\section*{How hot must a film be to lose its condensed HfCl$_4$?}

\textbf{Student.} A reactive gas has turned the surface of a hafnium dioxide film into HfCl$_4$, and the chloride stays there as a condensed layer. I want the lowest temperature at which it leaves. Why does a pressure enter at all?

\textbf{Lecturer.} Because vapour has to leave at some partial pressure. Call the required value $p^*$. My premises are these: the condensed chloride is pure, and its chemical potential does not depend on pressure; the vapour is an ideal gas of HfCl$_4$ molecules alone, apart from inert carrier gas; the oxide beneath takes no part in the vaporisation. The molar vaporisation enthalpy $\Delta H>0$ and the standard vaporisation entropy $\Delta S>0$ are constants. The entropy refers to vapour at the standard pressure $p_0$. Moving one mole from the layer into vapour at $p^*$ then changes the Gibbs energy by
\begin{equation}
\Delta G=\Delta H-T\left[\Delta S-R\ln\frac{p^*}{p_0}\right].
\label{gibbs}
\end{equation}
If the bracket is positive, $\Delta G$ is negative above
\begin{equation}
T^*=\frac{\Delta H}{\Delta S-R\ln(p^*/p_0)} .
\label{main}
\end{equation}
At $T^*$ layer and vapour are in equilibrium; above it, vaporisation into that partial pressure is spontaneous. If the bracket is zero or negative, $\Delta G\ge\Delta H>0$ at every temperature, and no removal temperature exists.

\textbf{Student.} So a lower $p^*$ enlarges the bracket and lowers $T^*$. Do I get that for nothing?

\textbf{Lecturer.} No. Let the swept gas leave saturated, at $p^*$ and $T^*$. Each unit of its volume carries
\begin{equation}
c^*=\frac{p^*}{RT^*}
\label{carry}
\end{equation}
moles of chloride. We shall see that this falls when $p^*$ falls. First, count the variables.

\subsection*{Dimensional analysis}

\textbf{Student.} There are six: $T^*$, $\Delta H$, $\Delta S$, $R$, $p^*$ and $p_0$. Their independent dimensions are energy per amount, temperature and pressure. That leaves three groups.

\textbf{Lecturer.} Take
\begin{equation}
\theta=\frac{RT^*}{\Delta H},\qquad
\sigma=\frac{\Delta S}{R},\qquad
\Lambda=\ln\frac{p_0}{p^*},
\label{groups}
\end{equation}
so that $\theta=1/(\sigma+\Lambda)$.

\textbf{Student.} But $p_0$ is a convention. How can a removal temperature depend on it?

\textbf{Lecturer.} It does not. The Gibbs energy in (\ref{gibbs}) is physical, so a new standard pressure must leave $\Delta S+R\ln p_0$ unchanged. This removes one group. With
\begin{equation}
P_\infty=p_0\,e^{\sigma},\qquad
T^*=\frac{\Delta H}{R\,\ln(P_\infty/p^*)},
\label{pinf}
\end{equation}
what remains is $\theta$ as a function of $p^*/P_\infty$. The pressure $P_\infty$ is the limit of the equilibrium pressure for $T\to\infty$ under our premises.

Now your question about the cost. Equations (\ref{carry}) and (\ref{pinf}) give $c^*=p^*\ln(P_\infty/p^*)/\Delta H$, hence
\begin{equation}
\frac{dc^*}{dp^*}=\frac{\ln(P_\infty/p^*)-1}{\Delta H}.
\label{slope}
\end{equation}
This is positive for $p^*<P_\infty/e$. In that range a lower temperature is paid for with less chloride per volume of swept gas.

\subsection*{Small and large pressure ratios}

\textbf{Student.} Then where are the limits? I would like a simple formula at each end.

\textbf{Lecturer.} Set $T_0=\Delta H/\Delta S$, the temperature at which the equilibrium pressure equals $p_0$, and $x=\Lambda/\sigma$. Then
\begin{equation}
\frac{T^*}{T_0}=\frac{1}{1+x},\qquad x>-1 .
\label{scaled}
\end{equation}
For $|x|\ll1$ the geometric series gives
\begin{equation}
T^*\simeq T_0(1-x)
=\frac{\Delta H}{\Delta S}\left[1-\frac{R}{\Delta S}\ln\frac{p_0}{p^*}\right].
\label{small}
\end{equation}
For $x\gg1$, expand in $1/x$ instead:
\begin{equation}
T^*\simeq T_0\left(\frac1x-\frac1{x^2}\right)
=\frac{\Delta H}{R\Lambda}\left[1-\frac{\Delta S}{R\Lambda}\right].
\label{large}
\end{equation}

\textbf{Student.} ``Much smaller'' is not a number. When may I stop after the correction?

\textbf{Lecturer.} Insert $T_0=T^*(1+x)$ into both estimates:
\begin{equation}
T_0(1-x)=T^*(1-x^2),\qquad
T_0\left(\frac1x-\frac1{x^2}\right)=T^*\left(1-\frac1{x^2}\right).
\label{errors}
\end{equation}
The relative errors are $x^2$ and $1/x^2$, and both estimates lie below $T^*$. For a tolerated relative error $\epsilon$ the first needs $|x|\le\sqrt\epsilon$ and the second $x\ge1/\sqrt\epsilon$.

The leading terms, $T_0$ and $T_0/x$, meet at $x=1$. There
\begin{equation}
p_\times=p_0e^{-\sigma}=\frac{p_0^2}{P_\infty},\qquad T^*=\frac{T_0}{2}.
\label{cross}
\end{equation}

\textbf{Student.} Now I have caught you. $P_\infty$ does not depend on the convention, but $p_0^2$ does. A tenfold larger standard pressure moves your crossover a hundredfold!

\textbf{Lecturer.} Correct. The crossover belongs to the expansion point. It marks where the removal temperature has dropped to half its value at the reference pressure. So choose the reference where you work. For a reference pressure $p_r<P_\infty$ with removal temperature $T_r$, (\ref{pinf}) gives
\begin{equation}
T^*=\frac{T_r}{1+u},\qquad
u=\frac{RT_r}{\Delta H}\ln\frac{p_r}{p^*}.
\label{recentre}
\end{equation}
This is (\ref{scaled}) again, with $u$ in place of $x$. The estimate $T_r(1-u)$ has relative error $u^2$, and its crossover lies at $p_r^2/P_\infty$.

\subsection*{The upper end}

\textbf{Student.} You have gone down in pressure. What if I demand more and more vapour?

\textbf{Lecturer.} The bracket in (\ref{main}) closes at $p^*=P_\infty$. Write $p^*=P_\infty(1-\delta)$ with $0<\delta\ll1$. Since $-\ln(1-\delta)=\delta+\delta^2/2+\dots$,
\begin{equation}
T^*=\frac{\Delta H}{R}\left[\frac1\delta-\frac12+O(\delta)\right].
\label{ceiling}
\end{equation}
The temperature diverges. This is a limit of the stated premises, ideal vapour and constant $\Delta H$ and $\Delta S$ included.

\textbf{Student.} Where does that form cross over to $T_0$?

\textbf{Lecturer.} Equate $\Delta H/(R\delta)$ with $\Delta H/(R\sigma)$: you need $\delta=\sigma$. A positive $p^*$ requires $\delta<1$. For $\sigma>1$ the two leading forms therefore never meet, and the logarithm in (\ref{pinf}) has to bridge the gap.

\subsection*{Entropy and enthalpy}

\textbf{Student.} And if I hold the pressure fixed and change the substance?

\textbf{Lecturer.} Take $p^*<p_0$, so $\Lambda>0$. For $\Delta S\gg R\Lambda$ use (\ref{small}): $T^*$ falls as $1/\Delta S$, with leading relative correction $-R\Lambda/\Delta S$. For $\Delta S\ll R\Lambda$ use (\ref{large}): $T^*$ tends to the finite value $\Delta H/(R\Lambda)$, with relative correction $-\Delta S/(R\Lambda)$. The crossover is $\Delta S=R\Lambda$. At $p^*=p_0$ there is none, because $T^*=\Delta H/\Delta S$ throughout. For $p^*>p_0$ the entropy must exceed $R|\Lambda|$, and $T^*$ diverges as it approaches that bound from above.

The enthalpy is simpler. At fixed $\Delta S$ and $p^*$, $T^*$ is proportional to $\Delta H$, with no correction at either end.

\textbf{Student.} So no crossover for $\Delta H$?

\textbf{Lecturer.} None in $T^*$ itself. A process ceiling $T_m$ introduces a boundary: the layer can be removed below the ceiling if
\begin{equation}
\Delta H<\Delta H_m=T_m(\Delta S+R\Lambda).
\label{budget}
\end{equation}
Read for the pressure, the same boundary is $p_m=P_\infty\exp[-\Delta H/(RT_m)]$.

\subsection*{Numbers for the chloride layer}

\textbf{Student.} Numbers, please. Are they those of real HfCl$_4$?

\textbf{Lecturer.} They are those of a model chloride layer on the oxide film. I assume $\Delta H=$ 110 kJ/mol and $\Delta S=$ 185 J/(mol\,K), with $p_0=$ 100 kPa. This gives $\sigma=$ 22.3, $T_0=$ 595 K and $P_\infty=$ 4.60 × 10¹⁴ Pa. For three required pressures:

\begin{center}
\begin{tabular}{ccccc}
$p^*$ (Pa) & $x$ & $T^*$ (K) & $T_0(1-x)$ (K) & $c^*$ (mmol/m$^3$)\\
\hline
1000 & 0.207 & 493 & 472 & 244\\
10 & 0.414 & 421 & 348 & 2.86\\
0.1 & 0.621 & 367 & 225 & 0.0328
\end{tabular}
\end{center}

\textbf{Student.} Your low-order estimate is poor in the last row.

\textbf{Lecturer.} As (\ref{errors}) says: its relative error there is $x^2=$ 0.386. If I tolerate 0.01, the expansion about $p_0$ serves from 10.8 to 925 kPa. The other expansion is no rescue: for $0<x<1$, which covers all three rows, its two-term form is negative.

\textbf{Student.} Then I pump until $x$ is large.

\textbf{Lecturer.} The crossover (\ref{cross}) lies at 2.17 × 10⁻⁵ Pa and 297 K. For (\ref{large}) to meet the same tolerance you need $x=$ 10. In a chamber of 0.05 m$^3$ at the corresponding $T^*$ and $p^*$, the ideal gas law gives a mean number of 1.56 × 10⁻⁷² chloride molecules. That is less than one molecule, so this end of the scale offers no stream to carry the layer away.

\textbf{Student.} What should I use at 10 Pa?

\textbf{Lecturer.} Equation (\ref{recentre}), with that pressure as $p_r$. One decade less in $p^*$ gives $u=$ 0.0732. The first-order drop is $T_ru=$ 30.8 K; the closed form gives 28.7 K. The relative error of the estimated temperature is 0.00536. The crossover of this expansion is at 2.17 × 10⁻¹³ Pa.

\textbf{Student.} Does each further decade buy the same drop?

\textbf{Lecturer.} Each buys the same increase in $1/T^*$. For two pressures $p_1>p_2$, with removal temperatures $T_1$ and $T_2$,
\begin{equation}
T_1-T_2=\frac{R\,T_1T_2}{\Delta H}\ln\frac{p_1}{p_2}.
\label{steps}
\end{equation}
At equal pressure ratios the product $T_1T_2$ shrinks from step to step, and so does the gain. In the table, the first hundredfold reduction saves 72.1 K and the second 53.7 K.

\textbf{Student.} Suppose my ceiling is 450 K.

\textbf{Lecturer.} Then the first row fails and the second passes. At 10 Pa the largest removable enthalpy is 118 kJ/mol, above the assumed value; at 1000 Pa it is 100 kJ/mol, below it. The required pressure must stay under $p_m=$ 78.5 Pa.

\textbf{Student.} And the entropy crossover at 10 Pa?

\textbf{Lecturer.} It lies at $R\Lambda=$ 76.6 J/(mol\,K). The assumed $\Delta S$ is larger, which puts the model on the high-entropy side. The ratio of the two is $x=$ 0.414, so the relative error of the two-term form is 0.171. For this layer, calculate $T^*$ from (\ref{main}) and use the expansions to see which parameter moves it.

The required pressure $p^*$ runs along the horizontal axis of the plot, with $\Delta H=$ 110 kJ/mol, $\Delta S=$ 185 J/(mol\,K) and $p_0=$ 100 kPa held fixed; the curves are $T^*$ from (\ref{main}) and the first-order estimates about $p_0$ and about 10 Pa. Each estimate touches the full curve at its own reference pressure and falls below it on either side. The full curve meets the ceiling of 450 K at $p_m$, and only pressures to the left of that point allow removal below the ceiling.

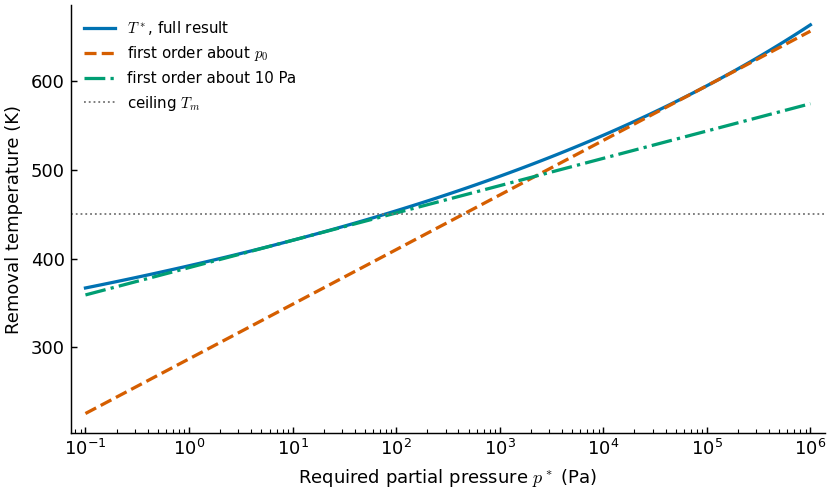

